\section*{Problem}

Spinless fermions fill half of a chain and are in the ground state of
\begin{equation}
H=-\sum_j t_j\,\bigl(d_j^\dagger d_{j+1}+d_{j+1}^\dagger d_j\bigr).
\end{equation}
The model has an assumed spacing $a=0.5$ nm and an assumed hopping energy $t=1$ eV. A region with reduced density matrix $\rho$ has the dimensionless entropy $S=-\mathrm{Tr}\,\rho\ln\rho$.

(a) All $t_j=t$ on a periodic ring of $N=90$ sites and circumference $L=Na=45$ nm. Compute $S$ for an arc of 15 sites, and from it predict $S$ for arcs of 30 and 45 sites.

(b) The chain is infinite and its bonds alternate between $t$ and $kt$, with $k=0.8$ or $k=0.99$. Find the gap, the correlation length $\xi$, and the entropy of a half-chain cut at a weak or a strong bond. Obtain the limit $k\to1$ and its counterpart for the Ising chain.

\section*{Solution}

\paragraph{Why one-particle levels suffice.}
The ground state is a Slater determinant, so Wick's theorem fixes all averages in a region through $C_{ij}=\langle d_i^\dagger d_j\rangle$, restricted to that region. Hence $\rho$ describes independent fermion modes with dimensionless levels $\eta_j$, whose occupations $1/(e^{\eta_j}+1)$ are the eigenvalues of $C$. Their entropies add:
\begin{equation}\label{eq:levelsum}
S=\sum_j s(\eta_j),\qquad s(\eta)=\ln(1+e^{-\eta})+\frac{\eta}{e^\eta+1}.
\end{equation}
On the ring $N/2$ is odd, so the filled wave numbers $q=2\pi m/L$, $|m|\le(N-2)/4$, form a closed shell. Summing their plane waves gives
\begin{equation}\label{eq:ringC}
C_{ij}=\frac{\sin[\pi(i-j)/2]}{N\sin[\pi(i-j)/N]},\qquad C_{ii}=\frac12 ,
\end{equation}
which is independent of $t$.

\paragraph{Where the twist dimension comes from.}
Linearising the band $-2t\cos qa$ at its two Fermi points gives one massless Dirac fermion, a conformal theory with central charge $c=1$. We take it to describe distances much larger than $a$. For integer $n$, $\mathrm{Tr}\,\rho^n$ is the normalised partition function of $n$ sheets joined cyclically along the region. It is therefore a correlator of two twist fields at the ends $z_1,z_2$ of the region, in the complex plane of space and imaginary time.

The map $\zeta=[(z-z_1)/(z-z_2)]^{1/n}$ opens the sheets into one plane. There the stress tensor $T$ has zero mean, which leaves the Schwarzian term
\begin{equation}
\langle T(z)\rangle=\frac{c}{12}\left[\frac{\zeta'''}{\zeta'}-\frac32\Bigl(\frac{\zeta''}{\zeta'}\Bigr)^2\right]
=\frac{c}{24}\Bigl(1-\frac1{n^2}\Bigr)\frac{(z_1-z_2)^2}{(z-z_1)^2(z-z_2)^2}.
\end{equation}
The Ward identity for two primary fields of weight $h$ gives the last fraction with coefficient $h$. Summing over sheets supplies a factor $n$, and the equal antiholomorphic weight doubles the result. The scaling dimension is
\begin{equation}
\Delta_n=2h=\frac{c}{12}\Bigl(n-\frac1n\Bigr).
\end{equation}

\paragraph{Why the chord replaces the arc.}
In the plane the correlator is proportional to $|z_1-z_2|^{-2\Delta_n}$. The map $z=e^{2\pi ix/L}$ puts the ring on the unit circle, where the ends of an arc of length $\ell$ are $2\sin(\pi\ell/L)$ apart. Each field gains a factor $(2\pi/L)^{\Delta_n}$, so
\begin{equation}
\mathrm{Tr}\,\rho^n=\beta_n\Bigl(\frac Da\Bigr)^{-2\Delta_n},\qquad D=\frac L\pi\sin\frac{\pi\ell}{L},
\end{equation}
with a lattice amplitude $\beta_n$ and $\beta_1=1$. We assume that this form continues analytically in $n$. Since $S=-\partial_n\mathrm{Tr}\,\rho^n$ and $\partial_n\Delta_n=c/6$ at $n=1$,
\begin{equation}\label{eq:ring}
S=\frac c3\ln\Bigl[\frac{L}{\pi a}\sin\frac{\pi\ell}{L}\Bigr]+\kappa ,\qquad \ell,\;L-\ell\gg a ,
\end{equation}
where $\kappa=-\partial_n\beta_n$ at $n=1$.

\paragraph{One arc fixes the constant.}
The first arc has $\ell=7.50$ nm and $D=7.162$ nm. Diagonalising \eqref{eq:ringC} on its sites and using \eqref{eq:levelsum} gives $S=1.6134$, so
\begin{equation}
\kappa=1.6134-\frac13\ln\frac{7.162\ \mathrm{nm}}{0.5\ \mathrm{nm}}=0.726.
\end{equation}
The predictions for part (a) follow, beside the values from direct diagonalisation.
\begin{center}
\begin{tabular}{ccccc}
sites & $\ell$ (nm) & $D$ (nm) & $S$ from \eqref{eq:ring} & $S$ from \eqref{eq:ringC}\\ \hline
30 & 15 & 12.40 & 1.7965 & 1.7965\\
45 & 22.5 & 14.32 & 1.8444 & 1.8445
\end{tabular}
\end{center}

\paragraph{Why a gapped cut gives $c/6$.}
A half-chain has one end and hence one twist field. Under the scaling premise that $\xi\gg a$ is the single long length, its mean is proportional to $(a/\xi)^{\Delta_n}$. The same derivative gives, per cut,
\begin{equation}\label{eq:gapped}
S=\frac c6\ln\frac\xi a+\mathrm{const}.
\end{equation}

\paragraph{Which length is $\xi$.}
For part (b), let the strong bond in cell $m$ join the fermions $A_m$ and $B_m$, in this order, and reverse the signs of both in every other cell. With $z$ now the Bloch phase factor, the hopping amplitude is $-t(1-kz)$. The bands are $\pm t|1-kz|$ and the gap is $E_g=2t(1-k)$. Filling the lower band gives $C=\frac12$ times the identity within each sublattice, and $\langle A_m^\dagger B_{m'}\rangle=\frac12f_{m-m'}$, where
\begin{equation}
f(z)=\sum_m f_mz^m=\frac{1-kz}{|1-kz|}=\sqrt{\frac{1-kz}{1-k/z}},\qquad |z|=1 .
\end{equation}
Shrinking the Fourier contour onto the branch cut from $0$ to $k$ gives, for $m\ge0$,
\begin{equation}\label{eq:moments}
f_{-m}=\frac1\pi\int_0^k x^{m-1}\sqrt{\frac{x(1-kx)}{k-x}}\;dx .
\end{equation}
The upper end makes this decay as $k^m/\sqrt m$. A cell has length $2a$, so $\xi=2a/\ln(1/k)$.

\paragraph{Why the levels are equally spaced.}
Keep the $B_m$ with $m\ge0$ and the $A_m$ with $m\ge1-r$. Then $r=1$ cuts a weak bond and $r=0$ a strong one. Let $G$ be the retained block of $f_{m-m'}$. Each nonzero singular value $\sigma$ of $G$ gives occupations $(1\pm\sigma)/2$, that is, a pair of levels $\pm\eta$ with $\sigma=\tanh(\eta/2)$.

Because $|f|=1$, the full matrix $f_{m-m'}$ is orthogonal. Separating its discarded rows gives
\begin{equation}
G^{\mathsf T}G=1-M^2,\qquad M_{pp'}=f_{-(p+p'+r)},\quad p,p'\ge0 ,
\end{equation}
so $M$ has eigenvalues $1/\cosh(\eta/2)$. By \eqref{eq:moments}, $M_{pp'}=\int_0^k x^px^{p'}w(x)\,dx$ with a positive weight $w$. Summing a geometric series shows that $M$ shares its nonzero eigenvalues with the kernel $\sqrt{w(x)w(y)}/(1-xy)$.

Let $K=K(k)$ be the complete elliptic integral of modulus $k$, and $k'=\sqrt{1-k^2}$. Substitute the Jacobi functions $x=k\,\mathrm{sn}^2u$, $y=k\,\mathrm{sn}^2v$, with $0\le u,v\le K$. Their addition theorems turn the kernel into
\begin{equation}
\begin{aligned}
r=1:&\quad \frac k\pi\,[\mathrm{cn}(u-v)-\mathrm{cn}(u+v)],\\
r=0:&\quad \frac1\pi\,[\mathrm{dn}(u-v)+\mathrm{dn}(u+v)].
\end{aligned}
\end{equation}
With $\varepsilon=\pi K(k')/K(k)$, the Fourier series are
\begin{equation}
\mathrm{cn}\,u=\frac{\pi}{kK}\sum_{j\ge0}\frac{\cos[(j+\frac{1}{2})\pi u/K]}{\cosh[(2j+1)\varepsilon/2]},\qquad
\mathrm{dn}\,u=\frac{\pi}{2K}\sum_{j\in\mathbb Z}\frac{\cos(j\pi u/K)}{\cosh j\varepsilon}.
\end{equation}
The eigenfunctions are thus $\sin[(j+\frac{1}{2})\pi u/K]$ and $\cos(j\pi u/K)$, with eigenvalues $1/\cosh[(2j+r)\varepsilon/2]$. The Toeplitz operator $G$ has the symbol $z^{r-1}f$, of winding number $r-1$. By the index theorem and Coburn's lemma, the zero level of the strong cut occurs once. Therefore
\begin{equation}\label{eq:levels}
\eta_j=(2j+r)\,\varepsilon,\qquad j\in\mathbb Z .
\end{equation}

\paragraph{How the logarithm emerges.}
The function $s$ is even, with $s'(\eta)=-\eta/[4\cosh^2(\eta/2)]$. The Fourier transform of $1/[4\cosh^2(\eta/2)]$ is $\pi\omega/\sinh\pi\omega$, so that of $s$ is
\begin{equation}
\hat s(\omega)=\frac{\pi(\pi\omega\coth\pi\omega-1)}{\omega\sinh\pi\omega},\qquad \hat s(0)=\frac{\pi^2}{3}.
\end{equation}
Poisson summation of \eqref{eq:levelsum} over the levels \eqref{eq:levels} gives
\begin{equation}\label{eq:poisson}
S_r=\frac{\pi^2}{6\varepsilon}+\frac1\varepsilon\sum_{m\ge1}(-1)^{rm}\,\hat s\Bigl(\frac{\pi m}{\varepsilon}\Bigr).
\end{equation}
Since $\hat s>0$, the strong cut has the larger entropy. As $k\to1$, $K(k')\to\pi/2$ and $K(k)\simeq\frac12\ln[8/(1-k)]$. Then $\varepsilon\to0$, the sum vanishes, and both cuts give
\begin{equation}
S_r\simeq\frac16\ln\frac{8}{1-k}\simeq\frac16\ln\frac{4\xi}{a}.
\end{equation}
This is \eqref{eq:gapped} with $c=1$ and the constant $\frac16\ln4$.

\paragraph{Numbers for the two cuts.}
Summing over the levels answers part (b).
\begin{center}
\begin{tabular}{ccccccc}
$k$ & $E_g$ (eV) & $\xi$ (nm) & $\varepsilon$ & $S_1$ (weak) & $S_0$ (strong) & $\frac16\ln(4\xi/a)$\\ \hline
0.8 & 0.40 & 4.48 & 2.757 & 0.457 & 0.746 & 0.597\\
0.99 & 0.02 & 99.5 & 1.478 & 1.099 & 1.128 & 1.113
\end{tabular}
\end{center}
The odd terms of \eqref{eq:poisson} produce the difference $S_0-S_1$, which falls from 0.289 to 0.029. Direct diagonalisation of $C$ for a block of 44 sites at $k=0.8$ reproduces the first row: the entropy per cut is 0.457 with two weak cuts and 0.746 with two strong cuts.

The correlation length $\xi/a=2/\ln(1/k)$ runs along the logarithmic axis of the figure, which compares the level sums $S_0$ and $S_1$ with $\frac16\ln(4\xi/a)$ and marks $k=0.8$ and $k=0.99$. For $\xi$ near $a$ the chain is almost a row of separate dimers, so a strong cut gives about $\ln2$ and a weak cut almost nothing. As $\xi$ grows, the two entropies close in from above and below on the same straight line, whose slope is $c/6$ with $c=1$.

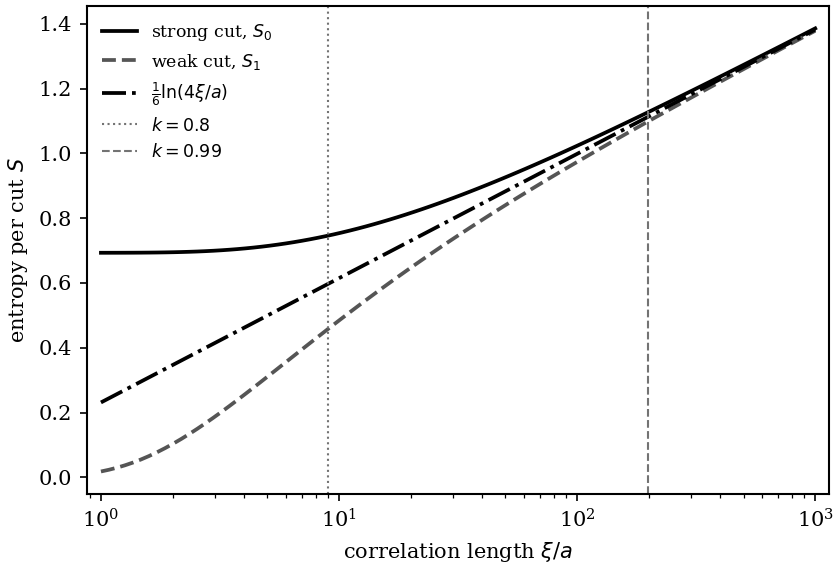

\paragraph{Why the Ising chain has half the coefficient.}
Writing each fermion as two Majorana operators splits $H$ into two decoupled Majorana chains with the same alternating bonds. Each is, up to an energy scale, the Jordan--Wigner form of $-\sum_j(\sigma_j^x\sigma_{j+1}^x+g\sigma_j^z)$ with $k=\min(g,1/g)$.

For $g>1$ a cut between spins crosses a weak bond. The levels are $(2j+1)\varepsilon$ with $j\ge0$, and as $g\to1$
\begin{equation}
S=\frac{S_1}{2}\simeq\frac1{12}\ln\frac{8}{|1-g|}.
\end{equation}
For $0<g<1$ it crosses a strong bond, and the levels are $2j\varepsilon$ with $j\ge0$. In the spin-flip-symmetric ground state of a long open chain, the Majorana zero mode at the cut pairs with the one at the free end and contributes a full $\ln2$. Hence $S=\frac12(S_0+\ln2)$, which has the same logarithm plus $\frac12\ln2$.